Complete locking of linear triangles on a corner-clamped mesh

1. Statement

Let the rectangle 0 ≤ x ≤ W, 0 ≤ y ≤ D be divided into N × M squares of side h, so that W = Nh and D = Mh. The y axis points upward. Split every square along the diagonal from its lower left to its upper right vertex, so that all diagonals are parallel to the one running out of the corner (0, 0). Call a displacement field w = (u, v) a mesh field if it is continuous on the rectangle and is a polynomial of degree at most one in x and y in each triangle. Clamp the two sides that meet at the corner: w = 0 on x = 0 and on y = 0.

Theorem (complete locking). If such a clamped mesh field has div w = 0 in every triangle, then w = 0 on the whole rectangle. This holds for every h and all N, M ≥ 1, whatever is prescribed on the other two sides.

Quantitative form. For any such clamped mesh field, with or without divergence, the vertical displacement of the top side obeys

|v(x, D)| ≤ √2 M ‖div w‖,   (1)

where ‖div w‖² is the integral of (div w)² over the rectangle.

Consequence for a filled trench. Let the rectangle be the cross-section of a trench whose floor and two walls are clamped. The filling has shear modulus μ and bulk modulus K and is in plane strain; put κ = K + μ/3. The top carries the pressure p(x) = p₀ cos kx, with k = 2π/W and p₀ > 0. Measure the response by the amplitude

A = −(2/W) ∫₀ᵂ v(x, D) cos kx dx.

The solution of the continuum problem has

A ≥ A_low = (p₀D/μ) G(kD),   G(z) = 3z²/(15 + 40z² + 3z⁴),   (2)

whereas the amplitude A_h of the finite-element solution on the mesh has

0 ≤ A_h ≤ A_up = 16M²p₀W/(π²κ).   (3)

As μ → 0 at fixed K, p₀ and mesh, A grows without bound and A_h stays bounded.

2. Premises and conventions

The kinematics are linear. The strains are ε_xx = ∂u/∂x, ε_yy = ∂v/∂y and the engineering shear strain γ = ∂u/∂y + ∂v/∂x = 2ε_xy. Plane strain means that all strain components involving the third direction vanish. The relative change of volume is then d = div w = ε_xx + ε_yy.

The theorem and inequality (1) rest on the mesh, the continuity and piecewise linearity of w, and the two clamped sides. They involve no material law.

Inequalities (2) and (3) rest on three further premises. The filling is homogeneous, isotropic and linear, with constants μ > 0 and K > 0. The pressure acts on the undeformed top side, positive pressure pushing downward, and there is no body force. The finite-element solution is the Galerkin solution among mesh fields, with the volumetric energy evaluated from the divergence of each triangle separately.

Node (i, j) lies at x = ih, y = jh, with 0 ≤ i ≤ N and 0 ≤ j ≤ M, and its displacement is (u(i, j), v(i, j)). Cell (i, j), with i, j ≥ 1, is the square whose upper right vertex is node (i, j). It consists of two triangles:

lower triangle L(i, j), with vertices (i−1, j−1), (i, j−1), (i, j);
upper triangle U(i, j), with vertices (i−1, j−1), (i, j), (i−1, j).

Each triangle has area h²/2. A linear function is fixed by its values at three vertices, and two linear functions that agree at the ends of an edge agree along that edge. Mesh fields therefore correspond one to one to sets of nodal displacements. Clamping means that the displacement is zero at every node with i = 0 or j = 0.

3. The divergence in each triangle

The gradient of a linear function is constant, so each partial derivative equals the difference quotient along any edge parallel to the corresponding axis. Each triangle has one horizontal and one vertical edge. For either component g of the displacement,

in L(i, j):  ∂g/∂x = [g(i, j−1) − g(i−1, j−1)]/h,  ∂g/∂y = [g(i, j) − g(i, j−1)]/h;
in U(i, j):  ∂g/∂x = [g(i, j) − g(i−1, j)]/h,  ∂g/∂y = [g(i−1, j) − g(i−1, j−1)]/h.   (4)

Write d_L(i, j) and d_U(i, j) for the constant divergences in the two triangles. Adding ∂u/∂x and ∂v/∂y gives

h d_L(i, j) = u(i, j−1) − u(i−1, j−1) + v(i, j) − v(i, j−1),
h d_U(i, j) = u(i, j) − u(i−1, j) + v(i−1, j) − v(i−1, j−1).   (5)

Of the two components at node (i, j), the first equation contains v alone and the second u alone. Solving for them,

v(i, j) = v(i, j−1) − u(i, j−1) + u(i−1, j−1) + h d_L(i, j),
u(i, j) = u(i−1, j) − v(i−1, j) + v(i−1, j−1) + h d_U(i, j).   (6)

The displacement of the upper right vertex of a cell is thus determined by the other three vertices and the two divergences of that cell.

4. Proof of the theorem

Let all divergences vanish. By (6), if the lower left, lower right and upper left vertices of a cell are at rest, so is its upper right vertex.

Visit the cells row by row from the bottom, and within each row from left to right. Suppose that the upper right vertices of all cells visited before cell (i, j) are at rest; for the first cell this supposition is empty. Each of the nodes (i−1, j−1), (i, j−1) and (i−1, j) either lies on a clamped side or is the upper right vertex of a cell visited earlier. All three are therefore at rest, and (6) gives u(i, j) = v(i, j) = 0. By induction this holds for every cell.

Every node off the clamped sides is the upper right vertex of a cell, so all nodal displacements vanish, and hence w = 0. With zero divergences h has dropped out of (6), so the conclusion is independent of the mesh size. No condition on the sides x = W and y = D was used, so prescribing one cannot change it. This proves the theorem.

The step has a geometric reading in the corner cell. The lower triangle has its base fixed on y = 0 and keeps its area if its apex (1, 1) keeps its height, which requires v(1, 1) = 0. The upper triangle has its base fixed on x = 0 and keeps its area if the same apex keeps its distance from that side, which requires u(1, 1) = 0. The node so immobilised forms a new clamped corner for the next cell.

The same ordering gives an algebraic form of the result. There are 2NM unknown nodal components and 2NM triangles. Pair u(i, j) with U(i, j) and v(i, j) with L(i, j), and list the pairs in the order of the induction. By (5), the matrix that maps the unknowns to the quantities hd is then lower triangular with ones on its diagonal, so its determinant is 1. The 2NM constraints are independent, and refinement adds as many constraints as unknowns.

The proof applies unchanged if w is a velocity field. A continuous, piecewise-linear velocity that is incompressible in every triangle and obeys no slip on the two sides is zero, and a free surface advanced with it does not move.

5. The role of the premises

The restriction to mesh fields is essential. The smooth field (2x²y, −2xy²), multiplied by any constant, vanishes on x = 0 and on y = 0 and has divergence 4xy − 4xy = 0. Clamping and incompressibility thus leave the continuum free to move.

The direction of the diagonals is essential as well. Split the squares along the other diagonal and keep the same two sides clamped. Node (N, M) then belongs to a single triangle, with vertices (N−1, M), (N, M−1) and (N, M). Define φ = 1 + (x − W + y − D)/h in this triangle and φ = 0 elsewhere. The function φ is continuous, equals 1 at node (N, M) and vanishes at all other nodes. Any multiple of (φ, −φ) is a clamped mesh field, and its divergence vanishes because ∂φ/∂x = ∂φ/∂y. The theorem therefore does not extend to this mesh.

A trench has two clamped corners, and either family of parallel diagonals runs out of one of them. The reflection x → W − x, u → −u exchanges the two families and preserves the divergence, the clamping of the floor and walls, and the pressure p₀ cos kx. In a trench the theorem and inequalities (1) to (3) consequently hold for both families.

6. Proof of the quantitative form

Introduce the stretches of the horizontal and vertical edges,

a(i, j) = [u(i, j) − u(i−1, j)]/h,   b(i, j) = [v(i, j) − v(i, j−1)]/h.

Clamping gives a(i, 0) = 0 and b(0, j) = 0. Equations (5) become

d_L(i, j) = a(i, j−1) + b(i, j),   d_U(i, j) = a(i, j) + b(i−1, j).

For j = 1 the first equation gives b(i, 1) = d_L(i, 1). For j ≥ 2, take the second equation in cell (i, j−1) and use it to eliminate a(i, j−1) from the first:

b(i, j) = d_L(i, j) − d_U(i, j−1) + b(i−1, j−1).   (7)

Apply (7) repeatedly. Each application lowers both indices by one and contributes two triangles. The process ends when the first index reaches 0, where b vanishes, or otherwise when the second reaches 1, where b is the divergence of one more triangle. Hence b(i, j) is an alternating sum of the divergences of at most 2j − 1 distinct triangles.

The vertices listed in Section 2 show that L(i, j) and U(i, j−1) both lie in the diagonal strip

(i − j)h ≤ x − y ≤ (i − j + 1)h.

Lowering both indices by one leaves i − j unchanged, so the whole sum for b(i, j) draws on this strip. For fixed i, different values of j belong to different strips, which have no triangle in common.

Since v(i, 0) = 0, the vertical displacement of a top node is

v(i, M) = h [b(i, 1) + b(i, 2) + … + b(i, M)].

It is therefore h times a sum of divergences with coefficients ±1, in which no triangle occurs twice. The number of terms is at most 1 + 3 + … + (2M − 1) = M². The Cauchy–Schwarz inequality gives

|v(i, M)|² ≤ h²M² Σ d²,

where the sum may be extended over all triangles because its terms are non-negative. Each triangle has area h²/2, so ‖div w‖² = (h²/2) Σ d², and |v(i, M)|² ≤ 2M²‖div w‖². Along the top side v is linear between nodes, so its largest modulus is reached at a node. This proves (1).

7. The trench as a variational problem

Let ε be the three-dimensional strain tensor, I the unit tensor and e = ε − (d/3)I the strain deviator. The material law for the stress is σ = K d I + 2μe. In plane strain,

σ : ε = Kd² + 2μ(ε_xx² + ε_yy² + γ²/2 − d²/3).

With 2(ε_xx² + ε_yy²) = (ε_xx − ε_yy)² + d², the terms in d² combine into (K + μ/3)d² = κd². Twice the strain energy per unit length of trench is therefore

E(w, w) = ∫∫ { μ[(ε_xx − ε_yy)² + γ²] + κd² } dx dy.   (8)

Let E(w, w′) be the symmetric bilinear form belonging to (8). The work of the pressure on a displacement w is

ℓ(w) = −∫₀ᵂ p(x) v(x, D) dx.

Call a field admissible if it and its first derivatives are square integrable and it vanishes on the floor and both walls. The continuum solution w* is the admissible field with E(w*, w) = ℓ(w) for all admissible w. The Galerkin solution w_h is the admissible mesh field with E(w_h, w) = ℓ(w) for all admissible mesh fields w. Since μ and K are positive and a part of the boundary of positive length is clamped, Korn's inequality makes E coercive. The Lax–Milgram theorem then gives each problem one solution.

Choosing each solution as its own test field defines the compliances

C = ℓ(w*) = E(w*, w*),   C_h = ℓ(w_h) = E(w_h, w_h).

Both are non-negative. Comparing ℓ with the definition of the amplitude gives

C = p₀WA/2,   C_h = p₀WA_h/2.   (9)

8. Upper bound for the mesh

The mean of |cos kx| over one period is 2/π, so the integral of |p| over the top side is P = 2p₀W/π. An admissible mesh field is clamped on x = 0 and y = 0, so (1) applies to w_h and gives

C_h = ℓ(w_h) ≤ √2 M P ‖div w_h‖.

The term of (8) proportional to μ is non-negative, so

C_h = E(w_h, w_h) ≥ κ ‖div w_h‖².

Square the first inequality and insert the second: C_h² ≤ 2M²P²C_h/κ. Hence C_h ≤ 2M²P²/κ, which also holds if C_h = 0. With (9),

A_h ≤ 4M²P²/(κp₀W) = 16M²p₀W/(π²κ).

This is (3).

At μ = 0 the form (8) reduces to K‖div w‖². By the theorem this is positive for every non-zero admissible mesh field, so the stiffness matrix remains invertible. Its entries are continuous in μ, and A_h therefore tends to a finite limit A₀ as μ → 0. The mesh supports the non-uniform pressure by its bulk modulus even when the material has no shear stiffness.

9. Lower bound for the continuum

For any admissible field t, the Cauchy–Schwarz inequality for the form E gives

ℓ(t)² = E(w*, t)² ≤ C E(t, t),   so that   C ≥ ℓ(t)²/E(t, t) for t ≠ 0.   (10)

A field t without divergence gives a bound that is independent of K. Take

t = (2y f(x), −y² f′(x)),   f(x) = 2 sin kx − sin 2kx.

Then f′ = 2k(cos kx − cos 2kx). Both f and f′ vanish at x = 0 and x = W, and both components of t vanish at y = 0, so t is admissible. Its divergence is 2yf′ − 2yf′ = 0, and its shear strains are

ε_xx − ε_yy = 4yf′,   γ = 2f − y²f″.

By the orthogonality of sines and cosines, the integrals over 0 ≤ x ≤ W are

∫ f² dx = 5W/2,   ∫ f′² dx = 4k²W,   ∫ f f″ dx = −4k²W,   ∫ f″² dx = 10k⁴W.

The integrand of (8) is μ(16y²f′² + 4f² − 4y²f f″ + y⁴f″²). Integration over x gives μW(10 + 80k²y² + 10k⁴y⁴). Integration over y then gives, with z = kD,

E(t, t) = μWD(10 + 80z²/3 + 2z⁴) = (2/3) μWD (15 + 40z² + 3z⁴).

In the work of the pressure, the term cos 2kx of f′ is orthogonal to cos kx and drops out:

ℓ(t) = p₀D² ∫₀ᵂ f′ cos kx dx = p₀D²kW = p₀WDz.

Inserting both results in (10) gives C ≥ p₀²WD G(z)/(2μ). By (9) this is (2).

10. The resulting error

Divide (3) by (2) and use M²W/D = NM:

A_h/A ≤ A_up/A_low = [16NM/(π²G)] (μ/κ),   (11)

where G stands for G(kD) and depends on the shape of the trench alone. In terms of Poisson's ratio ν = (K − 2μ/3)/(2κ), the last factor is μ/κ = 1 − 2ν.

The field w_h is admissible in the continuum problem, so E(w*, w_h) = ℓ(w_h) = C_h. Expanding the energy of the error gives

E(w* − w_h, w* − w_h) = C − 2C_h + C_h = C − C_h.

The relative error in the energy norm, δ, therefore satisfies

δ² = E(w* − w_h, w* − w_h)/E(w*, w*) = 1 − A_h/A.   (12)

By (11) and (12), δ → 1 on every fixed mesh as ν → 1/2. This is the error that the zero field would have. No mesh of this family thus keeps δ below a given value smaller than 1 for all ν < 1/2.

For the mesh to deliver at least half of the continuum amplitude, the right side of (11) must be at least 1/2. A necessary condition on the number of squares is therefore

NM ≥ π²Gκ/(32μ).   (13)

Since NM = WD/h², the largest mesh size that (13) allows in a given trench is proportional to √(μ/κ).

11. Numerical illustration: borophosphosilicate glass in a trench

Model a borophosphosilicate glass during reflow as Newtonian in shear, with viscosity η, and elastic in volume, with bulk modulus K. Take one backward-Euler step of length Δt from the undeformed state, on the undeformed geometry. The deviatoric strain rate is e/Δt and the deviatoric stress is 2ηe/Δt. The displacement in this step therefore solves the problem of Section 7 with μ = η/Δt.

The trench is 400 nm wide and 500 nm deep, and the step is Δt = 100 s. The bulk modulus is assumed to be K = 30 GPa and the pressure amplitude is assumed to be p₀ = 50 kPa. The four viscosities in the table are assumed as well: η = 10¹¹, 10¹⁰, 10⁹ and 10⁸ Pa s. The results are those of this model and are not properties of a particular glass.

The mesh has h = 100 nm, so N = 4 and M = 5. With the floor and both walls clamped there are 2(N − 1)M = 30 unknowns and 2NM = 40 triangles. The shape of the trench gives kD = 7.85 and G = 0.0133.

The stiffness matrix follows by inserting the derivatives (4) in (8) and summing the constant integrands with weight h²/2. The vertical force on top node i is the integral of −p times the piecewise-linear function that equals 1 at that node and 0 at the others:

F_i = −p₀h cos(kih) [sin(kh/2)/(kh/2)]².

Solving the linear system gives C_h = Σ F_i v(i, M), and (9) gives A_h. The bounds come from (2) and (3).

η (Pa s) | μ (MPa) | A_low (nm) | A_h (nm) | A_up (nm)
10¹¹ | 1000 | 3.33 × 10⁻⁴ | 2.58 × 10⁻⁴ | 0.0267
10¹⁰ | 100 | 0.00333 | 4.14 × 10⁻⁴ | 0.0270
10⁹ | 10 | 0.0333 | 4.48 × 10⁻⁴ | 0.0270
10⁸ | 1 | 0.333 | 4.52 × 10⁻⁴ | 0.0270

From the first row to the last, the lower bound on the continuum amplitude grows by a factor of 1000. The mesh amplitude grows by a factor of 1.75 and approaches its limit for zero viscosity, A₀ = 4.52 × 10⁻⁴ nm.

In the last row μ/κ = 3.33 × 10⁻⁵, and A_up lies below A_low. Inequality (11) alone bounds A_h/A by 0.0812. Condition (13) requires NM ≥ 123.2 for half of the continuum amplitude, against the 20 squares of this mesh. The computed solution sharpens the bound to A_h/A ≤ A_h/A_low = 0.00136, and (12) then gives δ ≥ 0.9993. In this step the surface of the model glass moves with an amplitude of at least 0.333 nm, and the linear triangles reproduce less than one hundredth of it.

As the viscosity falls, the lower bound A_low on the continuum amplitude rises as 1/η, while the mesh amplitude A_h levels off at A₀, far below its own bound A_up. The figure shows the three amplitudes against η for this trench and mesh, with K = 30 GPa, p₀ = 50 kPa and Δt = 100 s held fixed. Below η = 1.23 × 10⁹ Pa s, where the two bounds cross, they alone prove that the mesh falls short of the continuum.

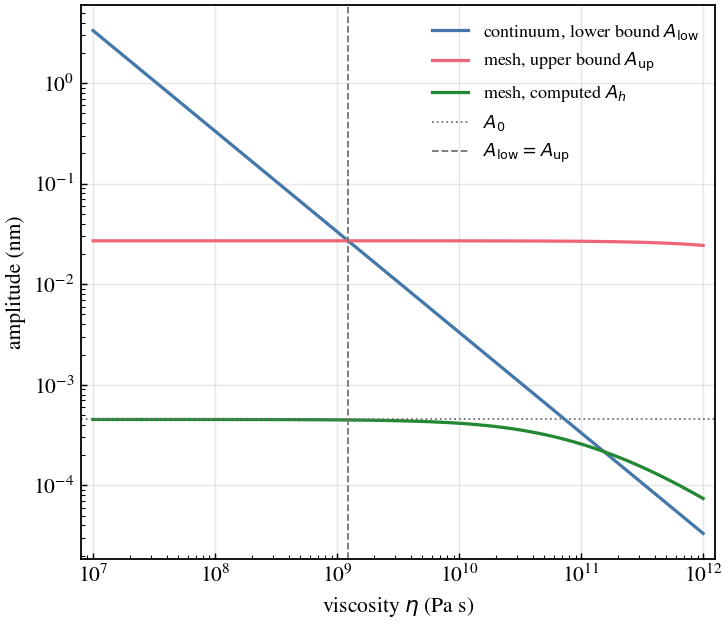

